## Least dissipation at a contact spot in a magnetic field

**Student:** The principle of least dissipation assumes a symmetric resistivity. But an antisymmetric part dissipates nothing. Why should it matter?

**Lecturer:** Let us find where it enters. Take a steady, isothermal current with $\nabla\cdot\mathbf J=0$, $\mathbf E=-\nabla\phi$ and the local linear law $\mathbf E=\mathsf R\mathbf J$. Split $\mathsf R=\mathsf S+\mathsf A$ into a symmetric, positive definite part and an antisymmetric part. A current $I$ flows between two equipotential electrodes at voltage $V$; all other walls insulate. The dissipation is

$$P[\mathbf J]=\int\mathbf J\cdot\mathsf S\mathbf J\,d^3x,$$

which for the true current equals $IV=R_cI^2$, with $R_c$ the resistance. At fixed $\mathbf E$, the expression $\mathbf J\cdot\mathbf E-\tfrac12\mathbf J\cdot\mathsf R\mathbf J$ is greatest where $\mathsf S\mathbf J=\mathbf E$. That is the linear law if $\mathsf A=0$.

Now add to the true current a divergence-free field $\mathbf K$ that crosses no wall and carries no net current between the electrodes. Integration by parts gives $\int\mathbf K\cdot\mathbf E\,d^3x=0$. With $\mathsf S\mathbf J=\mathbf E-\mathsf A\mathbf J$,

$$P[\mathbf J+\mathbf K]=P[\mathbf J]+P[\mathbf K]-2\int\mathbf K\cdot\mathsf A\mathbf J\,d^3x.\tag{1}$$

Symmetry removes the last term. The true current then minimises $P$ at fixed $I$, and each trial current bounds $R_c$ from above. Lowering a local resistivity cannot raise $R_c$, since the old current remains a valid trial.

**Student:** But Onsager guarantees the symmetry.

**Lecturer:** Microscopic reversibility gives $\mathsf R(\mathbf B)=\mathsf R(-\mathbf B)^{\mathsf T}$, so a magnetic field permits $\mathsf A\neq0$. Take a model metal of resistivity $\rho$, with electrons of density $n$, charge $-e$ and a single relaxation time. In a uniform field $B\hat{\mathbf z}$, their force balance reads

$$\mathbf E=\rho\,(\mathbf J+\beta\,\mathbf J\times\hat{\mathbf z}),\qquad\beta=\frac{B}{ne\rho}.$$

**Student:** Then $\mathsf S=\rho\mathbb 1$ whatever the field. The functional is unchanged, and so is the resistance.

**Lecturer:** The minimum of the functional is unchanged. Compare it with the true resistance. Let two half-spaces of this metal touch through a circular spot of radius $a$ in the otherwise insulating plane $z=0$, with electrodes at infinity. Use cylindrical coordinates $(r,\theta,z)$ and set

$$r=a\sqrt{(1+\xi^2)(1-\eta^2)},\qquad z=a\xi\eta,$$

with $\xi$ real and $0\le\eta\le1$. At zero field, $\phi_0=-(V/\pi)\arctan\xi$ solves Laplace's equation, sends no current through the wall $\eta=0$, and tends to $\mp V/2$ as $\xi\to\pm\infty$. On the spot, $\xi=0$, it gives

$$J_z=\frac{V}{\pi\rho\sqrt{a^2-r^2}}.$$

Integration over the spot yields $I=2aV/\rho$, so $R_0=\rho/2a$.

**Student:** And with the field on?

**Lecturer:** The solution at given $V$ is unique, because the difference of two solutions would dissipate nothing. Hence $\phi$ is axisymmetric and $E_\theta=0$. The linear law becomes

$$J_\theta=\beta J_r,\qquad J_r=\frac{E_r}{\rho s^2},\qquad J_z=\frac{E_z}{\rho},\qquad s=\sqrt{1+\beta^2}.$$

Charge conservation requires

$$\frac1{s^2r}\,\partial_r(r\,\partial_r\phi)+\partial_z^2\phi=0.$$

The function $\phi(r,z)=\phi_0(r,z/s)$ satisfies this equation and the same boundary conditions. At fixed $V$ it divides $J_z$ on the spot by $s$. Therefore

$$R_c=R_0\sqrt{1+\beta^2}=R_0\left[1+\frac{\beta^2}{2}-\frac{\beta^4}{2(1+s)^2}\right].\tag{2}$$

The first relative correction is $\beta^2/2$, and the remainder is at most $\beta^4/8$ in magnitude.

How far does the true resistance depart from the value that least dissipation predicts? Plotted against $\beta$ at fixed $\rho$ and $a$, the ratio $R_c/R_0$ from (2) lies above the least-dissipation value 1 at every nonzero field. It follows $1+\beta^2/2$ at small $\beta$, then falls below that parabola and grows almost linearly once $\beta$ is well above 1.

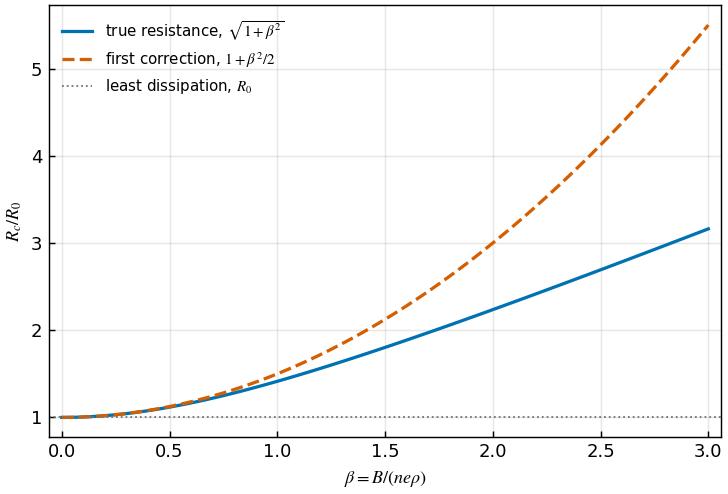

**Student:** The magnetic force does no work. Where does the extra heat come from?

**Lecturer:** To leading order in $\beta$, from $J_\theta$. This current circles the axis and carries nothing through the spot, but it dissipates. Apply (1) to the zero-field problem, whose true current is $\mathbf J_0$, and choose $\mathbf K=\mathbf J-\mathbf J_0$ at equal $I$:

$$P[\mathbf J]=P[\mathbf J_0]+\rho\int|\mathbf K|^2\,d^3x.\tag{3}$$

The components $J_r$ and $J_z$ depend on $\beta$ through $s$, so they change at order $\beta^2$. To first order, $\mathbf K=\beta J_{0r}\hat{\boldsymbol\theta}$.

From $\phi_0$, the cell $d\xi\,d\eta$ holds the share $d\xi\,d\eta/[\pi(1+\xi^2)]$ of the zero-field dissipation, and $J_{0r}^2/|\mathbf J_0|^2=\xi^2(1-\eta^2)/(\xi^2+\eta^2)$. To order $\beta^2$, then,

$$\frac{R_c-R_0}{R_0}=\frac{\beta^2}{\pi}\int_0^1d\eta\int_{-\infty}^{\infty}\frac{\xi^2(1-\eta^2)\,d\xi}{(1+\xi^2)(\xi^2+\eta^2)}=\beta^2\int_0^1(1-\eta)\,d\eta=\frac{\beta^2}{2},$$

in agreement with (2).

**Student:** How large is that for a gold contact?

**Lecturer:** Let the model stand in for the contact, with assumed values $\rho$ = 2 × 10⁻⁸ Ω m and $n$ = 6 × 10²⁸ m⁻³. The numbers are then the model's, not gold's. A spot of radius 10 μm has $R_0$ = 0.00100 Ω.

| $B$ (T) | $\beta$ | First correction $\beta^2/2$ | $R_c-R_0$ from (2) (Ω) |
|---|---|---|---|
| 1 | 0.00520 | 1.35 × 10⁻⁵ | 1.35 × 10⁻⁸ |
| 10 | 0.0520 | 0.00135 | 1.35 × 10⁻⁶ |

The relative correction is independent of the radius. By (2), it reaches 1% at 27.3 T.

**Student:** So at the fields in the table I can keep the principle.

**Lecturer:** As an estimate of this model's resistance, it is off by less than 1% there. As an upper bound it fails for any $\beta\neq0$: the admissible trial current $\mathbf J_0$ gives $R_0$, which lies below $R_c$. What survives is (3). With a local, linear, isothermal law, the least dissipation computed from $\mathsf S$ bounds the true dissipation from below.